\section*{Mean number of D atoms on a small Cu facet when they leave only in pairs}

\subsection*{Question}

I am modelling deuterium atoms on one facet of a copper nanoparticle. Single atoms arrive at a constant rate $F$. Two atoms on the facet can recombine and leave together as D$_2$. With $N$ atoms present, I take the total rate of these recombination events to be $wN(N-1)$.

My rate equation for the mean population $n$ is $\dot n=F-2wn^2$, so its steady value is $n=\sqrt{F/(2w)}$. This goes to zero when $F$ goes to zero. But a lone atom has no partner and cannot leave, so the facet should often hold one atom even at a very low arrival rate. What is the steady mean population when $N$ is treated as a fluctuating integer, and how does it connect to my rate equation?

\subsection*{Answer}

With $c=F/w$ and $x=\sqrt{8c}$, the steady mean is
\begin{equation}
\langle N\rangle=\sqrt{\frac{c}{2}}\;\frac{I_0(x)}{I_1(x)},
\label{eq:result}
\end{equation}
where $I_0$ and $I_1$ are modified Bessel functions of the first kind. It tends to $1/2$ for $c\to0$ and approaches your $\sqrt{c/2}$ for $c\to\infty$. The derivation follows.

\paragraph{Premises.}
\begin{enumerate}
\item Arrivals form a Poisson process with constant rate $F>0$. There is no site blocking, so $F$ does not depend on $N$.
\item Recombination events occur at total rate $wN(N-1)$ with $w>0$, and each event removes two atoms. Thus $w$ is the rate per ordered pair, and an unordered pair recombines at rate $2w$.
\item No other process changes $N$: single atoms do not desorb, enter the metal or cross to another facet, and D$_2$ does not return.
\item The rates depend on $N$ alone, not on the positions of the atoms.
\end{enumerate}

\paragraph{Step 1: the master equation.}
Let $P_N(t)$ be the probability of finding $N$ atoms, with $P_{-1}=0$. State $N$ is entered from $N-1$ by an arrival and from $N+2$ by a recombination. It is left by either process. Hence
\begin{equation}
\dot P_N=F\,(P_{N-1}-P_N)+w\left[(N+2)(N+1)P_{N+2}-N(N-1)P_N\right].
\label{eq:master}
\end{equation}

This process has at most one steady distribution. Arrivals raise $N$ by one and recombinations lower it by two, so every state can be reached from every other. In a finite time the number of arrivals is finite with probability one. The number of recombinations cannot exceed half the sum of the initial population and the arrivals, so the total number of jumps is finite too. For such a Markov chain, a normalised non-negative solution of $\dot P_N=0$ is the unique steady distribution, and every initial distribution converges to it. It remains to find that solution.

\paragraph{Step 2: the generating function.}
Define
\begin{equation}
G(z)=\sum_{N=0}^{\infty}P_N z^N .
\end{equation}
Multiply the steady form of \eqref{eq:master} by $z^N$ and sum over $N$ for $|z|<1$, where the power series may be differentiated term by term. The four sums are
\begin{equation}
\begin{aligned}
\sum_N z^N P_{N-1}&=zG, &
\sum_N z^N (N+2)(N+1)P_{N+2}&=G'',\\
\sum_N z^N P_N&=G, &
\sum_N z^N N(N-1)P_N&=z^2G''.
\end{aligned}
\end{equation}
Therefore
\begin{equation}
0=F(z-1)G+w(1-z^2)G''.
\end{equation}
Since $1-z^2=(1-z)(1+z)$, division by $w(1-z)$ gives
\begin{equation}
(1+z)\,G''(z)=c\,G(z),\qquad c=\frac{F}{w}.
\label{eq:ode}
\end{equation}

\paragraph{Step 3: two boundary conditions.}
Normalisation gives $G(1)=1$. The second condition comes from parity. A recombination changes $N$ by two and leaves $(-1)^N$ unchanged, whereas an arrival reverses its sign. The number $K$ of arrivals in time $t$ is Poisson distributed with mean $Ft$ and is independent of $N(0)$, so
\begin{equation}
\left\langle(-1)^{N(t)}\right\rangle
=\left\langle(-1)^{N(0)}\right\rangle\sum_{K=0}^{\infty}\frac{(-Ft)^K}{K!}e^{-Ft}
=\left\langle(-1)^{N(0)}\right\rangle e^{-2Ft}.
\end{equation}
In a steady state the left side does not depend on $t$. It must therefore vanish, which means
\begin{equation}
G(-1)=\sum_N(-1)^NP_N=0 .
\end{equation}
Even and odd populations each have total probability $1/2$.

\paragraph{Step 4: reduction to Bessel's equation.}
For $-1<z<1$ set
\begin{equation}
s=2\sqrt{c(1+z)},\qquad G=s\,h(s).
\end{equation}
Then $1+z=s^2/(4c)$ and $ds/dz=2c/s$. Differentiating twice,
\begin{equation}
G'=2c\left(\frac{h}{s}+\frac{dh}{ds}\right),\qquad
G''=\frac{4c^2}{s}\left(\frac{d^2h}{ds^2}+\frac1s\frac{dh}{ds}-\frac{h}{s^2}\right).
\end{equation}
Insertion into \eqref{eq:ode} and division by $cs$ give
\begin{equation}
\frac{d^2h}{ds^2}+\frac1s\frac{dh}{ds}-\left(1+\frac1{s^2}\right)h=0,
\end{equation}
the modified Bessel equation of order one. Its general solution yields
\begin{equation}
G=A\,s\,I_1(s)+B\,s\,K_1(s).
\end{equation}
At $z\to-1$ we have $s\to0$, with $sI_1(s)\to0$ and $sK_1(s)\to1$. The condition $G(-1)=0$ therefore requires $B=0$. At $z=1$ we have $s=2\sqrt{2c}=\sqrt{8c}=x$, and $G(1)=1$ fixes $A$:
\begin{equation}
G(z)=\frac{s\,I_1(s)}{x\,I_1(x)} .
\label{eq:G}
\end{equation}

This is a genuine probability generating function. The series of $I_1$ gives
\begin{equation}
s\,I_1(s)=2\sum_{k=0}^{\infty}\frac{[c(1+z)]^{k+1}}{k!\,(k+1)!},
\end{equation}
and expansion of the powers of $1+z$ produces positive coefficients of every $z^N$. The series converges for all $z$. Because \eqref{eq:G} satisfies \eqref{eq:ode}, its coefficients satisfy the steady master equation, so by Step 1 they are the steady distribution.

\paragraph{Step 5: the mean.}
The identity $d[sI_1(s)]/ds=sI_0(s)$ and $ds/dz=2c/s$ give
\begin{equation}
G'(z)=\frac{2c\,I_0(s)}{x\,I_1(x)} .
\label{eq:Gprime}
\end{equation}
The mean is $\langle N\rangle=\sum_N NP_N=G'(1)$. At $z=1$, $s=x$, and $2c/x=2c/\sqrt{8c}=\sqrt{c/2}$. This proves \eqref{eq:result}.

\paragraph{Step 6: the two limits.}
Since $\sqrt{c/2}=x/4$, the result can also be written as $\langle N\rangle=(x/4)\,I_0(x)/I_1(x)$. For small $x$,
\begin{equation}
I_0=1+\frac{x^2}{4}+O(x^4),\qquad
I_1=\frac{x}{2}\left[1+\frac{x^2}{8}+O(x^4)\right],
\end{equation}
so
\begin{equation}
\langle N\rangle=\frac12+\frac{x^2}{16}+O(x^4)=\frac12+\frac c2+O(c^2).
\end{equation}
In the same limit \eqref{eq:G} becomes $G\to s^2/x^2=(1+z)/2$, that is, $P_0=P_1=1/2$. An arrival on an empty facet leaves one atom. The next arrival supplies its partner, and the pair leaves before a third atom comes. The two waiting times have the same mean $1/F$, which explains the value $1/2$.

For large $x$, the standard expansions
\begin{equation}
I_0\sim\frac{e^x}{\sqrt{2\pi x}}\left(1+\frac1{8x}+\dots\right),\qquad
I_1\sim\frac{e^x}{\sqrt{2\pi x}}\left(1-\frac3{8x}+\dots\right)
\end{equation}
give $I_0/I_1=1+1/(2x)+O(x^{-2})$ and
\begin{equation}
\langle N\rangle=\sqrt{\frac c2}+\frac18+O(c^{-1/2}).
\end{equation}
The ratio of the mean to your rate-equation value tends to one, while their difference tends to $1/8$.

Step 6 is illustrated by plotting the exact mean $\langle N\rangle$ and your rate-equation value $\sqrt{c/2}$ against $c=F/w$, the only parameter, on logarithmic axes. Towards small $c$ the exact mean levels off at $1/2$, while the rate-equation value keeps falling. Towards large $c$ the two curves draw together.

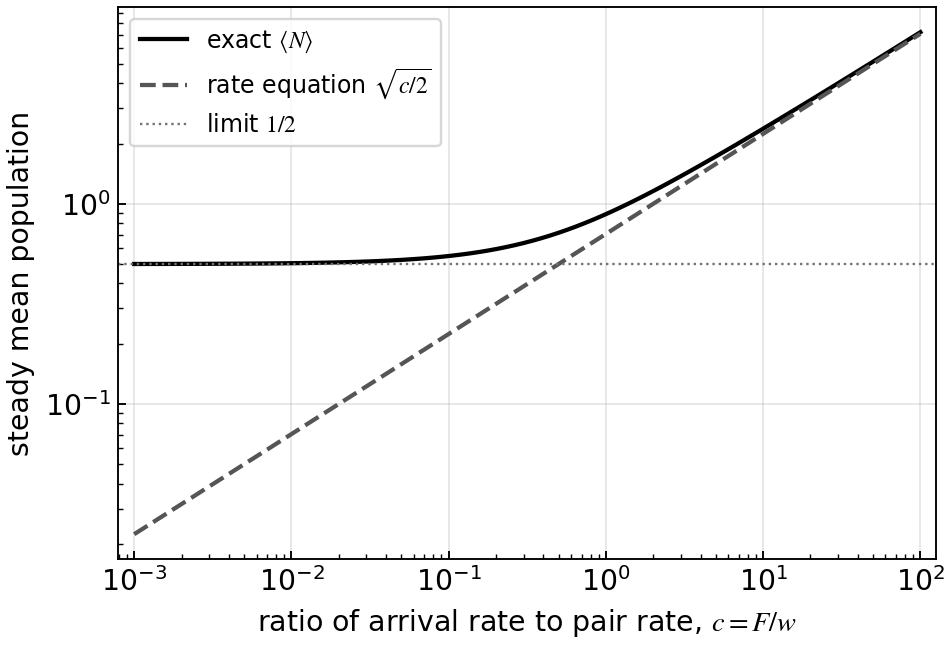

\paragraph{Where the rate equation departs.}
Setting $z=1$ in \eqref{eq:ode} gives $2G''(1)=c$, or
\begin{equation}
\langle N(N-1)\rangle=\frac c2 .
\label{eq:second}
\end{equation}
The steady recombination event rate is therefore $w\langle N(N-1)\rangle=F/2$: two arrivals per D$_2$ molecule. Your equation has the same balance of atoms, but it replaces $\langle N(N-1)\rangle$ by $n^2$. That replacement gives $n=\sqrt{c/2}$. It underestimates the population at every $c>0$, because
\begin{equation}
I_0(x)-I_1(x)=\frac1\pi\int_0^\pi e^{x\cos\theta}(1-\cos\theta)\,d\theta>0 .
\end{equation}

Equation \eqref{eq:second} also supplies the variance,
\begin{equation}
\operatorname{Var}N=\frac c2+\langle N\rangle-\langle N\rangle^2 .
\end{equation}
For large $x$, $\langle N\rangle^2=c/2+x/16+O(1)$, so $\operatorname{Var}N=3x/16+O(1)$ and $\operatorname{Var}N/\langle N\rangle\to3/4$. The relative width $\sqrt{\operatorname{Var}N}/\langle N\rangle$ then vanishes as $c\to\infty$, in line with the approach to the rate equation.

\paragraph{Numerical illustration: D on a Cu nanoparticle.}
Consider a facet of area $a=$ 25 nm$^2$ exposed to an ideal gas of D atoms with partial pressure $p=$ 0.0005 Pa, temperature $T=$ 300 K and atomic mass $m=$ 2.014 amu. Let the sticking probability have the assumed value $\sigma=$ 0.5, independent of $N$, and let the pair rate have the assumed value $w=$ 2000 s$^{-1}$. The numbers below belong to this model facet; they are not measured properties of copper.

The kinetic theory of an ideal gas in equilibrium gives the arrival rate
\begin{equation}
F=\frac{\sigma\,p\,a}{\sqrt{2\pi m k_{\mathrm B}T}} .
\end{equation}
Here $F$ is 670 s$^{-1}$, so $c$ is 0.335 and $x$ is 1.64. Equation \eqref{eq:result} then gives
\begin{center}
\begin{tabular}{ll}
mean population $\langle N\rangle$ & 0.651 \\
rate-equation value $\sqrt{c/2}$ & 0.409 \\
D$_2$ formation rate $F/2$ & 335 s$^{-1}$
\end{tabular}
\end{center}

The occupation probabilities explain the difference. From \eqref{eq:G} and \eqref{eq:Gprime} at $z=0$,
\begin{equation}
P_0=\frac{2\sqrt c\,I_1(2\sqrt c)}{x\,I_1(x)},\qquad
P_1=\frac{2c\,I_0(2\sqrt c)}{x\,I_1(x)} ,
\end{equation}
which evaluate to 0.428 and 0.496. For a fraction 0.924 of the time the facet holds fewer than two atoms and no recombination can occur. If the true mean were put into the expression $w\langle N\rangle^2$, the predicted D$_2$ formation rate would be 2.53 times the actual $F/2$. On this facet the mean population is thus 0.651 D atoms, against 0.409 from the rate equation.